# Path-length straggling of 300 keV bismuth in amorphous germanium

## The problem

**Lecturer:** A bismuth ion of mass $M_1=209$ amu starts with energy $E_0=300$ keV in amorphous germanium, whose atoms have mass $M_2=72.6$ amu. Its path length $\ell$ is the distance measured along the trajectory until it stops. We want the mean and the variance of $\ell$ in a model target defined by four premises.

1. The target is infinite, uniform and unchanged by the ion. Its atoms, of number density $N$, are at rest at uncorrelated positions, and successive collisions are independent.
2. Nuclear collisions are binary, elastic and nonrelativistic. At ion energy $E$, the cross section for transferring an energy between $T$ and $T+dT$ is the $d\sigma$ of equation (1).
3. The electrons act as a continuous friction without fluctuations. They take the energy $NS_e$ per unit path, with $S_e(E)=S_{e0}\sqrt{E/E_0}$.
4. These laws hold down to $E=0$, where the ion stops.

The model cross section is

$$d\sigma=\frac{S_n}{2\sqrt{\gamma E}}\,\frac{dT}{T^{3/2}},\qquad 0<T\le\gamma E,\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2}. \tag{1}$$

Here $S_n$ is a constant, and $\gamma E$ is the transfer in a head-on collision, fixed by conservation of energy and momentum. The three remaining parameters are assumed, so the numerical results belong to the model and not to real germanium.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Atomic density | $N$ | 44 nm$^{-3}$ |
| Nuclear stopping cross section | $S_n$ | 100 eV nm$^2$ |
| Electronic stopping cross section at $E_0$ | $S_{e0}$ | 15 eV nm$^2$ |

There are three tasks.

**(a)** Derive the mean and the variance of $\ell$ to leading order in the energy loss per collision.

**(b)** Evaluate them for these data.

**(c)** Find the first correction to each, and check the expansion by solving the case $S_{e0}=0$ without it.

## What is being averaged

**Student:** Equation (1) gives energy transfers but no angles. The collisions deflect the ion. How can you find a range without following its direction?

**Lecturer:** Because $\ell$ is counted along the trajectory. In an infinite uniform target the collision rate and the friction depend on neither position nor direction, so the energy fixes the distribution of the remaining path. The depth, which is the displacement projected on the initial direction, is a different random variable and cannot exceed $\ell$. For ions that start with energy $E$, I define

$$R(E)=\langle\ell\rangle,\qquad P(E)=\langle\ell^2\rangle,\qquad V(E)=P-R^2,$$

and I call $\sqrt V$ the path-length straggling. A prime will denote $d/dE$.

**Student:** I object to the cross section too. The integral of $T^{-3/2}$ diverges at small $T$, so the ion makes infinitely many collisions in any stretch of path.

**Lecturer:** Cut the cross section off at a smallest transfer, derive the equations, and then let the cutoff go to zero. The limit exists for the quantities we need, because they contain at least one power of $T$. For $k\ge1$, equation (1) gives

$$\int T^k\,d\sigma=\frac{S_n}{2\sqrt{\gamma E}}\,\frac{(\gamma E)^{k-1/2}}{k-1/2}=\frac{S_n(\gamma E)^{k-1}}{2k-1}.$$

The first three moments are

$$\int T\,d\sigma=S_n,\qquad W\equiv\int T^2d\sigma=\frac{S_n\gamma E}{3},\qquad Q\equiv\int T^3d\sigma=\frac{S_n\gamma^2E^2}{5}. \tag{2}$$

The first identifies $S_n$ as the nuclear stopping cross section. The total stopping cross section is $S=S_n+S_e$, and the mean energy loss per unit path is $NS$.

## (a) Deriving the straggling integral

**Lecturer:** Follow an ion of energy $E$ over a short step $\delta x$. With probability $N\,\delta x\,d\sigma$ it loses $T$ in a collision, and the friction takes $NS_e\,\delta x$. Two collisions within the step have a probability of order $\delta x^2$. Call the energy after the step $E^*$. For a differentiable function $f$, to first order in $\delta x$,

$$\langle f(E^*)\rangle=f(E)-\delta x\,\mathcal K f,$$

where

$$\mathcal K f=NS_e\,f'(E)+N\int\big[f(E)-f(E-T)\big]\,d\sigma. \tag{3}$$

The bracket vanishes in proportion to $T$ at small $T$, so the integral converges when the cutoff is removed.

Now write $\ell=\delta x+\ell^*$, where $\ell^*$ is the path still to come. Since collisions are independent, $\ell^*$ at given $E^*$ has mean $R(E^*)$ and mean square $P(E^*)$. Averaging $\ell$ and $\ell^2$ gives, to first order in $\delta x$,

$$R=\delta x+R-\delta x\,\mathcal KR,\qquad P=2R\,\delta x+P-\delta x\,\mathcal KP.$$

Hence

$$\mathcal KR=1,\qquad \mathcal KP=2R,\qquad R(0)=P(0)=0. \tag{4}$$

**Student:** Then for small transfers I replace the bracket in (3) by $Tf'$. The equations become $NSR'=1$ and $NSP'=2R$. So $P'=2RR'$, which means $P=R^2$, and your variance is zero.

**Lecturer:** Your replacement turns the collisions into a second friction, and under friction alone all ions travel the same distance. The variance lies in the terms you dropped. Subtract first and expand afterwards. Let $\Delta R=R(E)-R(E-T)$ be the mean remaining path that one collision removes. Then

$$R(E)^2-R(E-T)^2=2R(E)\,\Delta R-(\Delta R)^2.$$

Together with $(R^2)'=2RR'$ in the friction term, this gives

$$\mathcal K(R^2)=2R\,\mathcal KR-N\int(\Delta R)^2d\sigma.$$

By (4), the first term on the right is $2R$, which equals $\mathcal KP$. The operator $\mathcal K$ is linear, so subtraction leaves

$$\mathcal KV=N\int\big[R(E)-R(E-T)\big]^2\,d\sigma,\qquad V(0)=0. \tag{5}$$

No expansion in $T$ has entered (4) or (5).

**Student:** Before you expand, tell me what "small" means. If I just make the transfers smaller, the stopping disappears along with the fluctuations.

**Lecturer:** Shrink each transfer by a factor $\eta$ and multiply the collision rate by $1/\eta$. Then $S_n$ stays fixed, $W$ scales as $\eta$, and $Q$ scales as $\eta^2$. By (2), $\gamma$ plays the part of $\eta$ in our model when $S_n$ and $S_e$ are held fixed. We therefore expand in $\gamma$ and insert its value from the masses at the end.

Take $R$ and $V$ to be smooth for $E>0$. Taylor expansion of (3) gives

$$\mathcal Kf=NS\,f'-\tfrac12NW\,f''+O(\gamma^2). \tag{6}$$

With $\Delta R=TR'-\tfrac12T^2R''+\dots$, the right side of (5) becomes

$$N\int(\Delta R)^2d\sigma=NW\,R'^2-NQ\,R'R''+O(\gamma^3). \tag{7}$$

Write $R=R_0+R_1+\dots$ and $V=V_0+V_1+V_2+\dots$, where the subscript counts the order in $\gamma$ and each term vanishes at $E=0$. At order zero, $NSR_0'=1$ and $NSV_0'=0$. So $V_0=0$, as you found, and

$$R_0(E)=\int_0^E\frac{d\tilde E}{NS(\tilde E)}. \tag{8}$$

At first order, (5) reads $NSV_1'=NWR_0'^2$. Inserting $R_0'=1/(NS)$ and integrating gives the leading-order variance:

$$\boxed{\,V_1(E)=\int_0^E\frac{NW(\tilde E)}{[NS(\tilde E)]^3}\,d\tilde E\,} \tag{9}$$

**Student:** That looks inconsistent. You kept $W$ on the right of (5), but you dropped the $W$ term of (6) on the left, and you dropped it again in the mean.

**Lecturer:** Count the orders. On the left, $W$ multiplies $V''$, and $V$ itself begins at first order, so the product is of second order. In the mean, the $W$ term changes $R$ at first order, but $R$ enters (7) already multiplied by $W$. That is second order again. Both terms belong to $V_2$, and we will compute them in part (c).

**Student:** And the cube? A variance of length is an energy variance divided by the square of a stopping force. I would expect two powers of $NS$.

**Lecturer:** Two powers do come from that conversion. Consider a stretch of path $dx$ at fixed energy. The number of collisions with transfer near $T$ is Poisson distributed, with mean and variance $N\,dx\,d\sigma$. Weighting by $T^2$ and adding the independent contributions gives an energy variance $NW\,dx$. An energy offset $\delta E$ changes the remaining path by $R_0'\,\delta E=\delta E/(NS)$, so the stretch contributes $NW\,dx/(NS)^2$. The third power comes from $dx=dE/(NS)$, which turns the sum over the path into the integral (9).

The units agree. $NW$ is in keV$^2$/nm, $(NS)^3$ is in keV$^3$/nm$^3$, and $d\tilde E$ is in keV, which leaves nm$^2$.

**Student:** The electrons appear in the denominator but not in the numerator. Why do you treat them differently?

**Lecturer:** That is premise 3. A friction is the limit $\eta\to0$ of discrete transfers, so it contributes to $S$ and nothing to $W$. If the electrons took their energy in small discrete transfers, their cross section would join $d\sigma$ in (3) in place of the friction term. The same steps would lead to (9), with $W$ the sum of the nuclear and electronic second moments. In both cases the denominator contains the total stopping, because both kinds of loss set the path needed to use up a given energy.

## (b) The numbers

**Lecturer:** The masses give

$$\gamma=\frac{4\,(209\ \text{amu})(72.6\ \text{amu})}{(281.6\ \text{amu})^2}=0.765.$$

The nuclear stopping force is

$$NS_n=(44\ \text{nm}^{-3})(100\ \text{eV nm}^2)=4.40\ \text{keV/nm}.$$

Define a length and a ratio,

$$L=\frac{E_0}{NS_n}=\frac{300\ \text{keV}}{4.40\ \text{keV/nm}}=68.2\ \text{nm},\qquad b=\frac{S_{e0}}{S_n}=0.15.$$

With $u=\sqrt{\tilde E/E_0}$ we have $d\tilde E=2E_0u\,du$, $S=S_n(1+bu)$ and $W=S_n\gamma E_0u^2/3$. Equation (8) becomes

$$R_0(E_0)=2L\int_0^1\frac{u\,du}{1+bu}=L\,\frac{2\,[\,b-\ln(1+b)\,]}{b^2}, \tag{10}$$

so that

$$R_0(E_0)=(68.2\ \text{nm})(0.910)=62.0\ \text{nm}.$$

Equation (9) becomes

$$V_1(E_0)=\frac{2\gamma}{3}L^2J(b),\qquad J(b)=\int_0^1\frac{u^3\,du}{(1+bu)^3}. \tag{11}$$

Substitute $w=1+bu$. The integrand turns into $b^{-4}(1-3/w+3/w^2-1/w^3)$, to be integrated from $1$ to $1+b$, and so

$$J(b)=\frac1{b^4}\left[b-3\ln(1+b)+\frac{3b}{1+b}+\frac12\left(\frac1{(1+b)^2}-1\right)\right].$$

For our $b$ this is $J=0.1785$. Therefore

$$V_1(E_0)=\tfrac23\,(0.765)(68.2\ \text{nm})^2\,(0.1785)=423\ \text{nm}^2.$$

The straggling is $\sqrt{V_1}=20.6$ nm, which is 33.2 % of the mean path.

**Student:** The electrons supply 13.0 % of the stopping at the start and a smaller share later, and they do not fluctuate. Could I not leave them out of the variance?

**Lecturer:** Set $b=0$ and compare. Then $J=1/4$, so $R_0=L$ and $V_1=\gamma L^2/6=593$ nm$^2$. Restoring the friction lowers the mean by 9.0 % and the variance by 29 %. The variance responds more strongly because its integrand contains $S^{-3}$, whereas that of the mean contains $S^{-1}$. Its factor $W\propto E$ also gives more weight to high energies, where the friction is largest.

**Student:** Then the high energies dominate. Why integrate at all? I could take the integrand at $E_0$ and multiply by $E_0$.

**Lecturer:** At $E_0$ we have $NW=337$ keV$^2$/nm and $NS=5.06$ keV/nm, so the integrand is

$$\frac{337\ \text{keV}^2/\text{nm}}{(5.06\ \text{keV/nm})^3}=2.60\ \text{nm}^2/\text{keV}.$$

Your estimate is then 780 nm$^2$, which is 1.84 times the integral. The integrand of (9) is proportional to $u^2/(1+bu)^3$. It vanishes at $u=0$ and rises as long as $bu<2$, so you have replaced it by its largest value.

We can also say where the variance accumulates. For a starting energy $xE_0$, replace $L$ by $xL$ and $b$ by $b\sqrt x$ in (11):

$$\frac{V_1(xE_0)}{V_1(E_0)}=x^2\,\frac{J(b\sqrt x)}{J(b)}.$$

The upper half of the energy interval supplies 72.5 % of the integral. The lowest tenth, below 30 keV, supplies 1.3 %.

## (c) Testing the expansion

**Student:** My main objection remains. You expanded in $\gamma$ and then inserted $\gamma=0.765$. A head-on collision at the start takes 230 keV, more than half of the energy. And hard collisions dominate $W$: since $T^2d\sigma\propto T^{1/2}dT$, transfers above half the maximum supply the fraction $1-2^{-3/2}$ of it, or 64.6 %. Why should I accept (9) here?

**Lecturer:** The derivation so far makes (9) the first term of a series, so we must compute the next term. By (6), the first-order part of $\mathcal KR=1$ is $NSR_1'=\tfrac12NWR_0''$. With $R_0''=-S'/(NS^2)$ this gives

$$R_1'=-\frac{WS'}{2NS^3}. \tag{12}$$

By (6) and (7), the second-order part of (5) is

$$NSV_2'=\tfrac12NWV_1''+2NWR_0'R_1'-NQR_0'R_0''.$$

The first two terms on the right are the ones you asked about earlier, and the third comes from the third moment of the transfer. Differentiating the integrand of (9) gives

$$V_1''=\frac1{N^2}\left(\frac{W'}{S^3}-\frac{3WS'}{S^4}\right).$$

Two terms in $W^2S'$ appear, with coefficients $-3/2$ and $-1$. Collecting them,

$$V_2'=\frac1{N^2}\left[\frac{WW'}{2S^4}+\frac{QS'}{S^4}-\frac{5W^2S'}{2S^5}\right]. \tag{13}$$

In our model $S'=S_nb/(2E_0u)$, $W'=S_n\gamma/3$ and $Q=S_n\gamma^2E_0^2u^4/5$. Inserting these in (12) and (13) and integrating numerically gives

$$R_1(E_0)=-\frac{\gamma bL}{6}\int_0^1\frac{u^2\,du}{(1+bu)^3}=−0.32\ \text{nm},$$

$$V_2(E_0)=\frac{\gamma^2L^2}{90}\int_0^1\frac{u^3\,(10+3bu+18b^2u^2)}{(1+bu)^5}\,du=45.9\ \text{nm}^2. \tag{14}$$

The correction lowers the mean by 0.51 % and raises the variance by 10.8 %. The straggling rises by 5.3 %, to 21.7 nm.

**Student:** One more term does not tell me the sum. The later terms could still add up to something large.

**Lecturer:** For $S_{e0}=0$ we can find the sum. In terms of the fractional transfer $t=T/E$, equation (1) reads

$$d\sigma=\frac{S_n}{2\sqrt\gamma\,E}\,\frac{dt}{t^{3/2}},\qquad 0<t\le\gamma.$$

The distribution of fractional transfers is independent of energy, and the collision rate per unit path is proportional to $1/E$. Multiplying the starting energy by a constant therefore stretches every free flight by that constant. So $R=AE$ and $V=BE^2$, with constants $A$ and $B$.

Equation (3) gives $\mathcal KE=NS_n$, and (4) then fixes $A=1/(NS_n)$. Thus $\Delta R=T/(NS_n)$ for a transfer of any allowed size, and the right side of (5) is

$$\frac{NW}{(NS_n)^2}=\frac{\gamma E}{3NS_n}.$$

The left side is

$$B\,\mathcal K(E^2)=BN\int(2ET-T^2)\,d\sigma=BNS_nE\left(2-\frac\gamma3\right).$$

Equating the two sides determines $B$. At $E=E_0$,

$$R=L,\qquad V=\frac{\gamma}{6-\gamma}\,L^2=L^2\left(\frac\gamma6+\frac{\gamma^2}{36}+\dots\right). \tag{15}$$

The first term is (11) at $b=0$, and the second is (14) at $b=0$. The series is geometric with ratio $\gamma/6=0.128$.

| Case $S_{e0}=0$ | Variance (nm$^2$) | Straggling (nm) |
|---|---|---|
| Leading order, $V_1$ | 593 | 24.4 |
| With first correction, $V_1+V_2$ | 669 | 25.9 |
| Without expansion, equation (15) | 680 | 26.1 |

**Student:** So the expansion parameter is $\gamma/6$ rather than $\gamma$. Where does the factor of six come from?

**Lecturer:** Divide the second term of (6) by the first, for $f\propto E^2$ and $S=S_n$. The ratio has magnitude $W/(2S_nE)$. Here $W/S_n=\gamma E/3$ is the mean transfer when each collision is weighted by the energy it removes, and it is one third of the head-on value that you quoted. The Taylor coefficient supplies the remaining factor $1/2$.

Equation (15) gives $V_1/V=1-\gamma/6$ and $(V_1+V_2)/V=1-\gamma^2/36$. For our masses, the leading term is 12.8 % below the full variance, and two terms are 1.6 % below it. Since $1-\gamma=(M_1-M_2)^2/(M_1+M_2)^2$ cannot be negative, the leading term falls short by at most one sixth for any pair of masses.

The parameter $\gamma$ runs in the figure from 0 to 1, its value for equal masses, and the variance (15) is drawn with its two approximations at fixed $L=68.2$ nm and $S_{e0}=0$. The three curves merge at small $\gamma$, and the full variance bends upward from the straight line $V_1$ as $\gamma$ grows. The sum $V_1+V_2$ stays just below the full variance at our marked value $\gamma=0.765$, and even at $\gamma=1$ it falls short by only 2.8 %.

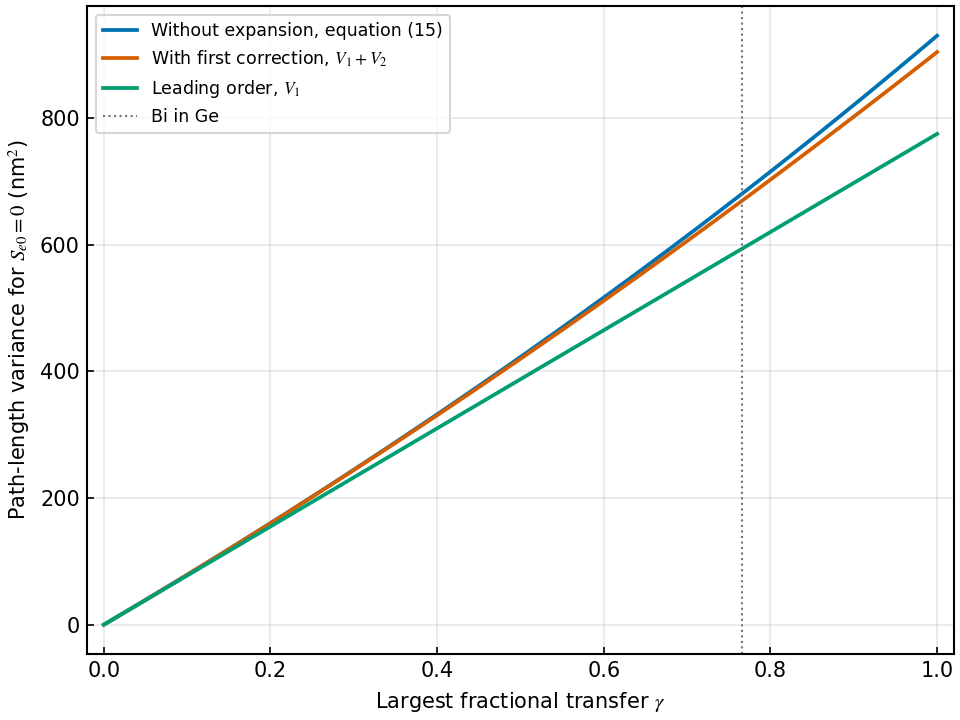

**Student:** Can I quote that bound for the problem with friction?

**Lecturer:** No. Its premises are the cross section (1) and $S_{e0}=0$. With friction, what we have derived is the leading term and its first correction.

Under premises 1 to 4 and with the assumed parameters, the bismuth ion has at leading order a mean path of **62.0 nm** and a path-length variance of **423 nm$^2$**, which is a straggling of **20.6 nm**. With the first corrections, the mean is 61.7 nm, the variance is 469 nm$^2$, and the straggling is 21.7 nm.